TRAP DEPTH FROM THE THERMALLY STIMULATED DISCHARGE PEAK

Electrons that leave one trap level by first-order emission, while the temperature rises at the constant rate b, give a current peak at the temperature Tm that satisfies

b E/(k Tm²) = ν exp(−E/(k Tm)).

Here E is the barrier that an electron in the trap has to overcome, ν the attempt frequency and k the Boltzmann constant. T is the absolute temperature, ln the natural logarithm, and q > 0 the elementary charge.

[1] The premises

The stack is silicon, tunnel oxide, storage nitride, blocking oxide and gate. Let n be the number of filled traps per unit area, summed over the nitride thickness. The derivation uses these premises.

(a) All filled traps have the same barrier E, which stays constant during the heating run.
(b) A filled trap empties with the probability per unit time e(T) = ν exp(−E/(kT)), with constant ν.
(c) An emitted electron is not trapped again in the level.
(d) The whole stack has the temperature T = T0 + bt, with b > 0.
(e) The flight of an emitted electron is so short that emission and arrival count as simultaneous. The gate voltage and the permittivities are constant, and leakage has been subtracted from the current.

From (b) and (c) follows dn/dt = −e n. This is what "first-order" means: the loss is proportional to the number still trapped.

[2] Why the current is proportional to the emission rate

Treat the silicon surface and the gate as conducting planes at z = 0 and z = L. Place a sheet charge σ at z, and let D1 and D2 be the displacement below and above it, counted positive towards the gate. Gauss's law gives D2 − D1 = σ. The sheet's own contribution to the voltage between the planes is zero, because that voltage is fixed. Hence D1 A + D2 B = 0, where A is the integral of dz/ε from 0 to z and B that from z to L.

Substituting D1 = D2 − σ gives D2 = σ A/(A + B). Write w(z) = A/(A + B), which rises from 0 at the silicon to 1 at the gate. The gate carries the charge −D2 = −σ w(z) per unit area. One electron per unit area therefore induces +q w(z) on the gate.

If the electron moves from z to a collecting place c, the circuit supplies q[w(c) − w(z)]. If c is the gate itself, the count is taken just before the electron enters it.

Traps at different depths z have different weights. By premise (a) they all empty by the same factor, so the shape of their distribution over z does not change. The mean g of w(c) − w(z) over this distribution is then constant, and

J = q g e n.

For g ≠ 0, the magnitude of J peaks where e n peaks. The oxide and nitride thicknesses enter g, and g drops out of the peak temperature.

[3] The peak condition: the step between time and temperature

Since dT/dt = b, the loss law becomes dn/dT = −e n/b. This is where the heating rate enters. Because b is constant and positive, a maximum in time is a maximum in temperature.

It is shortest to differentiate the logarithm of e n:

d ln(e n)/dT = d ln e/dT + d ln n/dT.

The first term is the derivative of ln ν − E/(kT), which is E/(kT²). The second is −e/b. Thus

d ln(e n)/dT = E/(kT²) − e/b.

Setting this to zero at T = Tm and multiplying by b gives

b E/(k Tm²) = ν exp(−E/(k Tm)).

The initial filling has cancelled. A stack with half the stored charge, equally distributed over z, has half the current at every temperature and the same Tm.

[4] Why there is one peak, and why it is a maximum

Factor the derivative as

d ln(e n)/dT = [E/(kT²)] · [1 − e kT²/(bE)].

The first bracket is positive. In the second, e and T² both rise with T, so the bracket falls steadily. It tends to 1 for T → 0 and to −∞ for T → ∞, and therefore has one zero, where it passes from positive to negative. The current rises before this zero and falls after it. The run shows the maximum if it starts below Tm and continues beyond it.

[5] Solving for E: the unknown stands in two places

Put x = E/(k Tm) and y = ν Tm/b. Both are pure numbers. Multiplying the peak condition by Tm/b turns it into x = y exp(−x), or

x exp(x) = y.

For x > 0 the left side has the derivative (1 + x) exp(x) > 0 and runs from 0 to ∞. Each y > 0 therefore belongs to one x > 0. This x is the principal Lambert function W(y), defined by W exp(W) = y, so that

E = k Tm W(ν Tm/b).

Without a table of W, take logarithms: x = ln y − ln x. Insert a trial x on the right and read off a new one on the left. Close to the solution, each pass multiplies the deviation by −1/x, the derivative of the right side. The deviation shrinks if x > 1, which is the case for y > e₀, where e₀ = exp(1).

The same line shows what is lost if x is simply replaced by ln y. The resulting barrier is too large by k Tm ln x when x > 1.

[6] What one peak can determine

One peak temperature supplies one equation for the two unknowns E and ν. Differentiating x + ln x = ln y gives

dx/d ln y = x/(1 + x).

At fixed Tm and b, a change of ln ν therefore changes E by

dE = k Tm [x/(1 + x)] d ln ν.

The bracket is below 1, so a tenfold error in ν shifts E by less than k Tm ln 10.

For an error in Tm at fixed ν and b, both factors in E = k Tm W(ν Tm/b) vary:

dE/dTm = k x + k x/(1 + x) = k x (x + 2)/(x + 1).

Two runs under the same field remove ν. Let heating rates b1 and b2 give peaks at T1 and T2. The logarithm of the peak condition is

ln(b/Tm²) = ln(kν/E) − E/(k Tm).

Subtracting the line for run 1 from that for run 2 gives

E = k [T1 T2/(T2 − T1)] ln[b2 T1²/(b1 T2²)].

[7] What the premise of no retrapping removes

Suppose the loss law were dn/dt = −e f(n), with some function f in place of n, and the current still proportional to −dn/dt. Then d ln(e f)/dT = E/(kT²) + (f′/f)(−e f/b), and the peak condition becomes

b E/(k Tm²) = ν exp(−E/(k Tm)) f′(np),

where np is the filling at the peak and f′ = df/dn.

If each emitted electron escapes with a constant probability s, then f = s n and f′ = s. The condition keeps its form, with sν in place of ν. If the escape probability depends on how many traps are empty, f is not proportional to n, and f′(np) brings the filling into the condition. For f = n²/N, with N a constant density, the extra factor is 2 np/N. Premise (c) sets f = n and f′ = 1.

[8] What a power of T in the attempt frequency would change

Let ν = νm (T/Tm)^p, with νm its value at the peak. Then d ln e/dT gains the term p/T, and the condition becomes x + p = ym exp(−x), with ym = νm Tm/b. Multiplication by exp(x + p) gives

(x + p) exp(x + p) = ym exp(p), hence x = W(ym exp(p)) − p,

on the branch x + p > 0. For p = 0 this is the result of section [5].

A barrier that falls linearly with temperature, E(T) = EH − γT, is simpler. Since exp(−E(T)/(kT)) = exp(γ/k) exp(−EH/(kT)), the original condition holds with EH in place of E and ν exp(γ/k) in place of ν. The peak then yields EH, the barrier extrapolated linearly to T = 0.

[9] How much the field lowers the barrier

The peak condition contains the barrier that acts during the run. To get from it to the depth without field, the kind of trap has to be stated. Take a trap that is neutral when filled and positive when empty, and let the field F leave the energy of the trapped state unchanged. Along the direction in which F drives the electron, its potential energy at distance r from the centre is

U(r) = −q²/(4πεr) − qFr,

with ε the permittivity that screens the escaping electron. The zero-field barrier E0 is measured up to U = 0 at large r.

The derivative q²/(4πεr²) − qF vanishes at r0 = √(q/(4πεF)). It is positive below r0 and negative above, so U has its maximum there. Both terms of U(r0) are equal, and their sum is

U(r0) = −√(q³F/(πε)).

The barrier is lowered by this magnitude, which is the Poole–Frenkel lowering:

E = E0 − √(q³F/(πε)), hence E0 = E + √(q³F/(πε)).

This uses three further premises: r0 lies within the nitride, emission passes over the lowest point of the barrier with the same ν, and tunnelling is left out.

[10] Why the field has to stay constant

Stored electrons contribute to the field in the nitride. If this contribution counts, E depends on n, and the field changes while the traps empty. Then ln e varies along the run through T and through n:

d ln(e n)/dT = E/(kT²) − (e/b)(1 + h), with h = −[n/(kT)] dE/dn.

At the peak this gives

b E/(k Tm²) = ν exp(−E/(k Tm)) (1 + h).

Inserting the lowered barrier into the original condition is therefore justified when h = 0. Premise (a) ensures this by keeping E constant during the run, so that dE/dn = 0. If the stored charge assists its own emission, dE/dn is negative and h positive. The equation is then x exp(x) = y(1 + h), and leaving out h gives too small a barrier.

[11] The charge released up to the peak: a second reading of the same curve

Integrating dn/dT = −e n/b from a start at very low temperature gives ln(n0/np) = Λ, where n0 is the initial filling and

Λ = (ν/b) ∫ exp(−E/(kT)) dT, from 0 to Tm.

Substitute u = E/(kT), so that T = x Tm/u and dT = −x Tm du/u². The integral becomes x Tm times the integral of exp(−u)/u² from x to ∞. Integration by parts turns the latter into exp(−x)/x − K(x), where K(x) is the integral of exp(−u)/u from x to ∞. With νTm/b = x exp(x) from the peak condition,

Λ = x − x² exp(x) K(x).

The fraction of the charge still trapped at the peak is exp(−Λ), a function of x alone. Since J = q g e n with constant g, this fraction equals the area under the current curve after the peak divided by the whole area. 

For a start at T0 > 0, the part of the integral below T0 is missing. Since exp(−E/(kT)) rises with T, the missing part of Λ is smaller than (νT0/b) exp(−E/(kT0)).

[12] Example: a SONOS stack with its peak at 520 K

A model SONOS stack is heated from 300 K at b = 0.05 K/s, and its discharge current peaks at Tm = 520 K. The field in the nitride is taken as uniform and constant during the run, with F = 5 × 10⁵ V/cm. The attempt frequency is assumed to be ν = 10¹³ s⁻¹, and the relative permittivity that screens the escaping electron is assumed to be 4. The depths below are those of this model.

Step 1, the pure number y:
y = νTm/b = 1.04 × 10¹⁷, and ln y = 39.18.

Step 2, the solution of x exp(x) = y:
x = W(y) = 35.61.
Starting the repetition of section [5] from ln y, the first pass gives 35.51 and the second 35.61.

Step 3, the barrier under field:
k Tm = 44.8 meV, so E = x k Tm = 1.60 eV.

Step 4, both sides of the peak condition:
b E/(k Tm²) = 0.00342 s⁻¹ and ν exp(−E/(k Tm)) = 0.00342 s⁻¹.
The mean emission time at the peak is the reciprocal, 292 s. It is the time with which the electron flight of premise (e) has to be compared.

Step 5, the depth without field:
the lowering is 0.268 eV, with the top of the barrier at r0 = 2.68 nm, so E0 = 1.86 eV.

Step 6, the influence of the inputs:
with ν ten times smaller, E would be 1.50 eV; with ν ten times larger, 1.70 eV. An error of 1 K in Tm changes E by 3.15 meV to first order.

Step 7, two checks, one from the same curve and one from a second run:
the fraction 0.387 of the initial charge should still be trapped at the peak. The start at 300 K changes Λ by less than 9.4 × 10⁻¹¹. A second run under the same field, heated ten times faster, should peak at 553.9 K.

The peak at 520 K thus corresponds, for the assumed ν, to a barrier of 1.60 eV under field and, with the assumed permittivity, to a trap depth of 1.86 eV without field.

The plot below shows the fraction of the initial charge released per kelvin, e n/(b n0), at heating rates of 0.05 K/s and 0.5 K/s, with the barrier under field held at 1.60 eV and ν at 10¹³ s⁻¹. Each curve rises more gradually than it falls. Heating ten times faster moves the peak from 520 K to 553.9 K and makes it slightly lower on this scale.

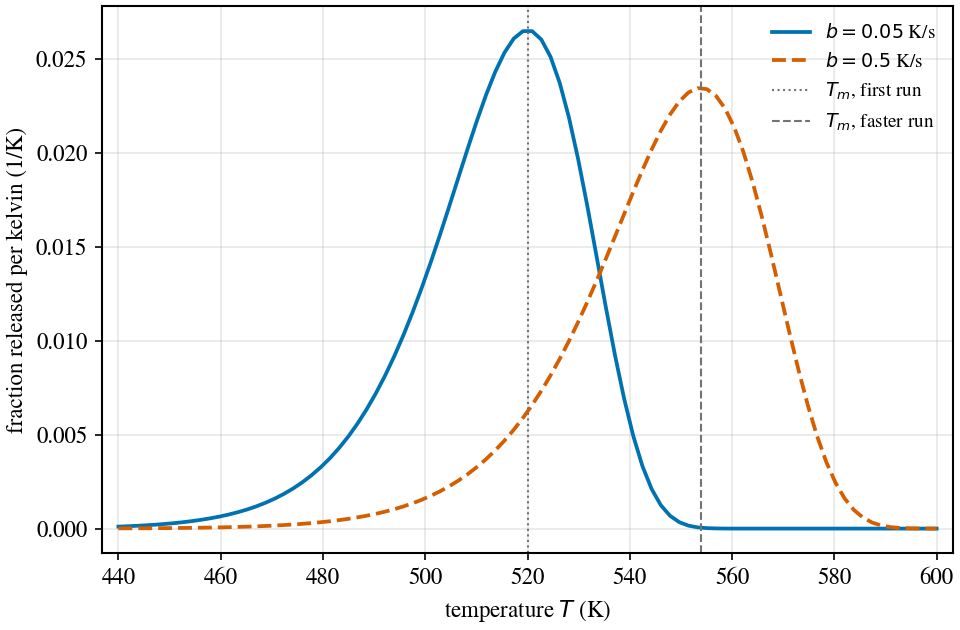

